\section*{Appendix: How the optimum number of photodiodes per readout responds to a change of design}

\subsection*{Model and question}

In a silicon image sensor, $n$ neighbouring photodiodes, each with its own transfer gate, share one floating diffusion and one set of readout transistors. The photodiodes are read one after another, and charge transfer is complete. Each pixel has area $a$, the readout set has area $b<a$, and the whole area not taken by the readout set collects light. The light area per pixel is then
\begin{equation}
A(n)=a-\frac{b}{n}.
\label{eq:area}
\end{equation}
The common part of the node capacitance is $C_c$, and each attached photodiode adds $C_s$ through its transfer gate and wiring:
\begin{equation}
C(n)=C_c+nC_s .
\label{eq:cap}
\end{equation}

The pixel pitch is 1 $\mu$m, so $a=1\,\mu\mathrm{m}^2$. An unshared readout set takes half of this area, so $b=0.500\,\mu\mathrm{m}^2$. The capacitances are assumed parameters of the model: $C_c=0.6$ fF and $C_s=0.05$ fF.

The question is this: if one parameter or condition is changed and the others are held, does the best $n$ rise or fall, and by how much? The changes are:
\begin{enumerate}
\item $C_s$ is doubled.
\item $C_c$ is halved.
\item The transistor area $b$ is halved.
\item The pitch is reduced to 0.8 $\mu$m at fixed $b$, $C_c$ and $C_s$.
\item The exposure is doubled while readout noise remains the sole noise source.
\item Photon shot noise is added to the readout noise.
\end{enumerate}

\subsection*{The optimum}

Let $F$ be the number of photoelectrons collected per unit light area during the exposure, $q$ the elementary charge, and $v$ the rms readout noise voltage referred to the floating diffusion. Both $F$ and $v$ are taken as independent of $n$. A signal charge $qFA$ produces the voltage $qFA/C$. With readout noise alone, the signal-to-noise ratio is
\begin{equation}
R(n)=\frac{qF}{v}\,\frac{a-b/n}{C_c+nC_s}.
\label{eq:snr}
\end{equation}
Treating $n$ as continuous and differentiating gives
\begin{equation}
\frac{dR}{dn}=\frac{qF}{v}\,
\frac{bC_c+2bC_sn-aC_sn^2}{n^2(C_c+nC_s)^2}.
\label{eq:derivative}
\end{equation}
The numerator is positive at small $n$ and negative at large $n$. The product of its two roots is negative, so it has one positive root, and that root is the maximum:
\begin{equation}
n_*=\frac{b+\sqrt{b^2+ab\,C_c/C_s}}{a}.
\label{eq:optimum}
\end{equation}
With the ratios $\beta=b/a$ and $\kappa=C_c/C_s$ this becomes
\begin{equation}
n_*=\beta+\sqrt{\beta^2+\beta\kappa},
\qquad
n_*^2=\beta(\kappa+2n_*).
\label{eq:ratio}
\end{equation}
Here $\beta=0.5$ and $\kappa=12.0$, which gives $n_*=3.00$.

At the maximum, $A/C=A'/C'$, where a prime denotes $d/dn$. Since $A'=b/n^2$ and $C'=C_s$, the peak value is
\begin{equation}
R_*=\frac{qF}{v}\,\frac{b}{n_*^2C_s}.
\label{eq:peak}
\end{equation}

A real group has a whole number of photodiodes. For two group sizes $m>n$, subtracting the corresponding values of Eq.~(\ref{eq:snr}) shows that
\begin{equation}
R(m)>R(n)\quad\Longleftrightarrow\quad
\beta(\kappa+m+n)>mn .
\label{eq:pair}
\end{equation}
For $m=n+1$ the condition reads $n^2+(1-2\beta)n-\beta(\kappa+1)<0$. It holds below the positive root of the quadratic and fails above it. The best whole number is therefore
\begin{equation}
N=\left\lfloor \frac12+\beta+
\sqrt{\frac14+\beta^2+\beta\kappa}\,\right\rfloor ,
\label{eq:integer}
\end{equation}
where the brackets denote rounding down. If the expression inside them is itself an integer, $N$ and $N-1$ tie, provided that $N>1$. In the initial design $N=3$.

\subsection*{Prediction by reasoning}

Sharing has a benefit and a cost. One more photodiode in the group spreads the transistor area over more pixels, which enlarges each light area. It also loads the node, which lowers the voltage per electron. A change that strengthens the benefit moves $n_*$ up, and a change that makes the added load relatively heavier moves it down.

The size follows from the logarithmic derivatives of Eq.~(\ref{eq:ratio}):
\begin{equation}
\varepsilon_\kappa=\frac{\partial\ln n_*}{\partial\ln\kappa}
=\frac{n_*-2\beta}{2(n_*-\beta)},
\qquad
\varepsilon_\beta=\frac{\partial\ln n_*}{\partial\ln\beta}
=\frac{n_*}{2(n_*-\beta)} .
\label{eq:exponents}
\end{equation}
They add up to 1. The second form in Eq.~(\ref{eq:ratio}) gives $n_*>2\beta$, so $\varepsilon_\kappa$ lies between 0 and $1/2$, and $\varepsilon_\beta$ lies between $1/2$ and 1. The optimum thus responds more strongly to a relative change of area ratio than to an equal relative change of capacitance ratio. In the initial design $\varepsilon_\kappa=0.40$ and $\varepsilon_\beta=0.60$.

\paragraph{Change 1: $C_s$ doubled.} Each added photodiode now costs more conversion gain, so $n_*$ falls. The ratio $\kappa$ is halved. Because $\varepsilon_\kappa<1/2$ along the whole change, $n_*$ is multiplied by a factor between $1/\sqrt2$ and 1. The capacitance is larger at every $n$, so the peak signal-to-noise ratio falls.

\paragraph{Change 2: $C_c$ halved.} The added load now falls on a smaller common capacitance and weighs more heavily. Again $\kappa$ is halved, and $n_*$ moves to the same value as in change 1. The signal-to-noise ratio goes the other way: the capacitance is smaller at every $n$, so the peak rises. All capacitances in change 2 are half of those in change 1, so its peak is twice as high.

\paragraph{Change 3: $b$ halved.} There is less transistor area to share, so $n_*$ falls. Because $\varepsilon_\beta$ lies between $1/2$ and 1, the factor lies between $1/2$ and $1/\sqrt2$. The light area grows at every $n$, and the peak rises.

\paragraph{Change 4: smaller pitch.} The same transistors take a larger fraction of the pixel, so $n_*$ rises. With $s$ the ratio of new to old pitch, $\beta$ is multiplied by $1/s^2$, and $n_*$ by a factor between $1/s$ and $1/s^2$. The light area shrinks at every $n$, and the peak falls.

\paragraph{Change 5: exposure doubled, readout noise alone.} The factor $F$ multiplies $R(n)$ equally for every $n$. The signal-to-noise ratio doubles and $n_*$ does not move.

\paragraph{Change 6: shot noise added.} Shot noise, expressed in electrons, does not depend on the conversion gain. Lost conversion gain therefore matters less, while gained light area still helps, and the optimum moves up.

\subsection*{Calculation for changes 1 to 4}

Table~\ref{tab:response} compares two values. The estimate extrapolates from the initial design with the constant exponents of Eq.~(\ref{eq:exponents}); for the pitch it uses $n_*\propto s^{-2\varepsilon_\beta}$. The value of $n_*$ comes from Eq.~(\ref{eq:ratio}) with the changed parameters. The last column is the peak of Eq.~(\ref{eq:peak}) divided by its initial value, with $F$ and $v$ held.

\begin{table}[h]
\caption{Response of the optimum in the model.}
\label{tab:response}
\begin{tabular}{lcccc}
\hline
Design & Estimate & $n_*$ & $N$ & Relative peak \\
\hline
Initial & -- & 3.00 & 3 & 1 \\
$C_s$ doubled & 2.27 & 2.30 & 2 & 0.849 \\
$C_c$ halved & 2.27 & 2.30 & 2 & 1.70 \\
$b$ halved & 1.98 & 2.00 & 2 & 1.12 \\
Smaller pitch & 3.92 & 3.94 & 4 & 0.579 \\
\hline
\end{tabular}
\end{table}

All signs agree with the reasoning, and each $n_*$ lies within its predicted bounds. The first two changes share one optimum and have opposite effects on the peak. A shift of $n_*$ therefore does not by itself tell whether the pixel has become better or worse.

The curves for doubled $C_s$ and halved $C_c$ peak at the same $n_*=2.30$, one below the initial peak and the other above it. Plotted is $R(n)$ of Eq.~(\ref{eq:snr}) for continuous $n$, divided by the initial peak value, with $F$ and $v$ held. Apart from the change named on each curve, the pitch is 1 $\mu$m, $b=0.500\,\mu\mathrm{m}^2$, $C_c=0.6$ fF and $C_s=0.05$ fF.

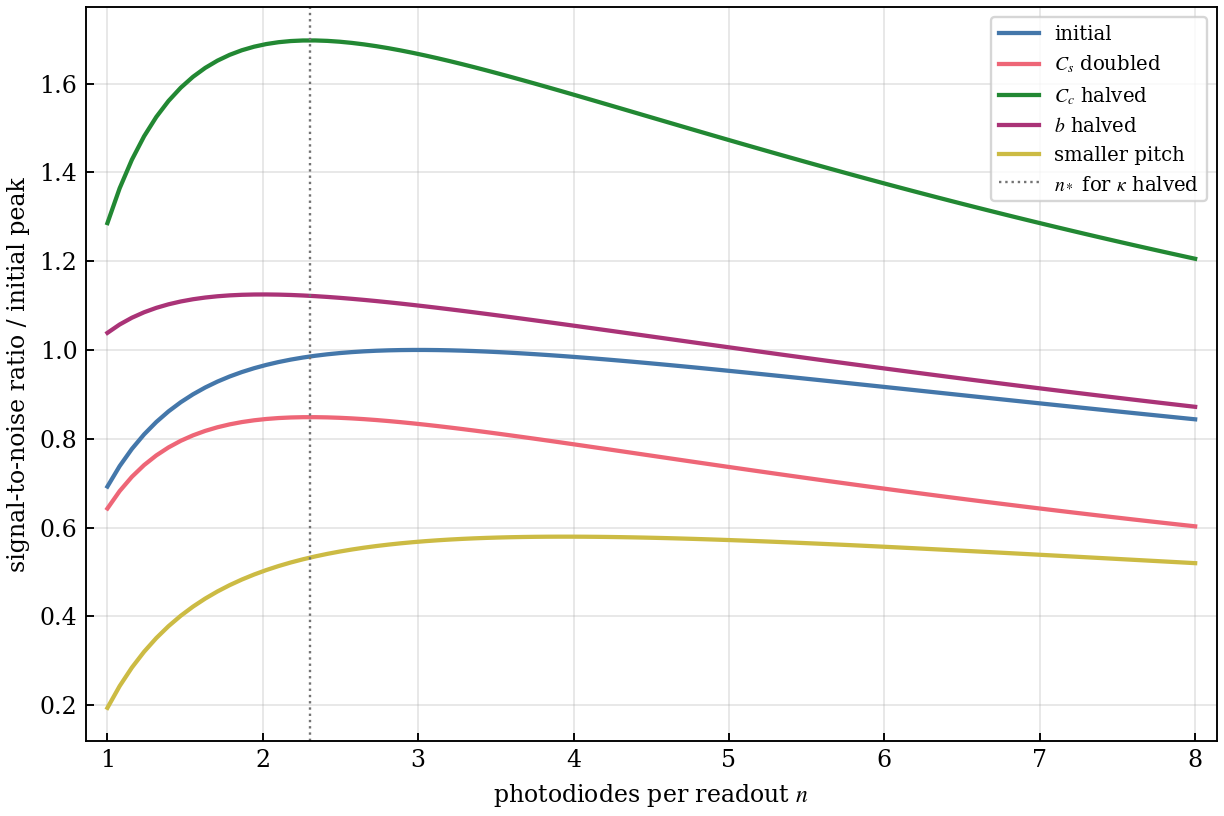

If the layout permits groups of 2 or 4 and no others, Eq.~(\ref{eq:pair}) decides between them: 4 wins when $\beta(\kappa+6)>8$. The initial design satisfies this condition. At fixed $C_c$ and $\beta$, the choice switches to 2 when $C_s$ exceeds
\begin{equation}
C_{s,\mathrm{switch}}=\frac{C_c}{8/\beta-6}
=0.0600\ \mathrm{fF}.
\label{eq:switch}
\end{equation}
Changes 1, 2 and 3 each move the choice from 4 to 2, whereas the smaller pitch leaves it at 4.

\subsection*{Calculation for change 6}

Let $S=FA$ be the mean signal in electrons and $M=Cv/q$ the readout noise in electrons. Shot noise has variance $S$ and is independent of the readout noise, so
\begin{equation}
R_{\mathrm{s}}=\frac{S}{\sqrt{S+M^2}} .
\label{eq:shot}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln R_{\mathrm{s}}}{dn}=\frac{M^2}{S+M^2}
\left[\frac{A'}{A}(1+r)-\frac{C'}{C}\right],
\qquad r=\frac{S}{2M^2}.
\label{eq:shotderivative}
\end{equation}
At the old optimum $A'/A=C'/C$, and the bracket equals $rA'/A>0$. The signal-to-noise ratio is still rising there, which confirms the sign. Setting the bracket to zero gives
\begin{equation}
\beta(\kappa+n)\,[1+r(n)]=n(n-\beta).
\label{eq:shotbalance}
\end{equation}

An upper bound follows without solving this equation. Beyond $n_*$ both $A/C$ and $1/C$ fall with $n$, so $r\propto A/C^2$ falls too. Replacing $r(n)$ by its value $r_0$ at $n_*$ overstates the benefit of sharing and gives
\begin{equation}
n_{\mathrm{up}}=\frac{\beta(2+r_0)+
\sqrt{\beta^2(2+r_0)^2+4\beta\kappa(1+r_0)}}{2}.
\label{eq:upper}
\end{equation}

For $F=4$ photoelectrons per $\mu\mathrm{m}^2$ and an assumed readout noise of $v=0.5$ mV, $r_0=0.304$. The new optimum must lie between 3.000 and $n_{\mathrm{up}}=3.432$. The numerical root of Eq.~(\ref{eq:shotbalance}) is 3.420. Among whole numbers the best group size remains 3, because $R_{\mathrm{s}}(3)$ exceeds both $R_{\mathrm{s}}(2)$ and $R_{\mathrm{s}}(4)$. The added shot noise thus shifts the continuous optimum upward without changing the best whole group in this model.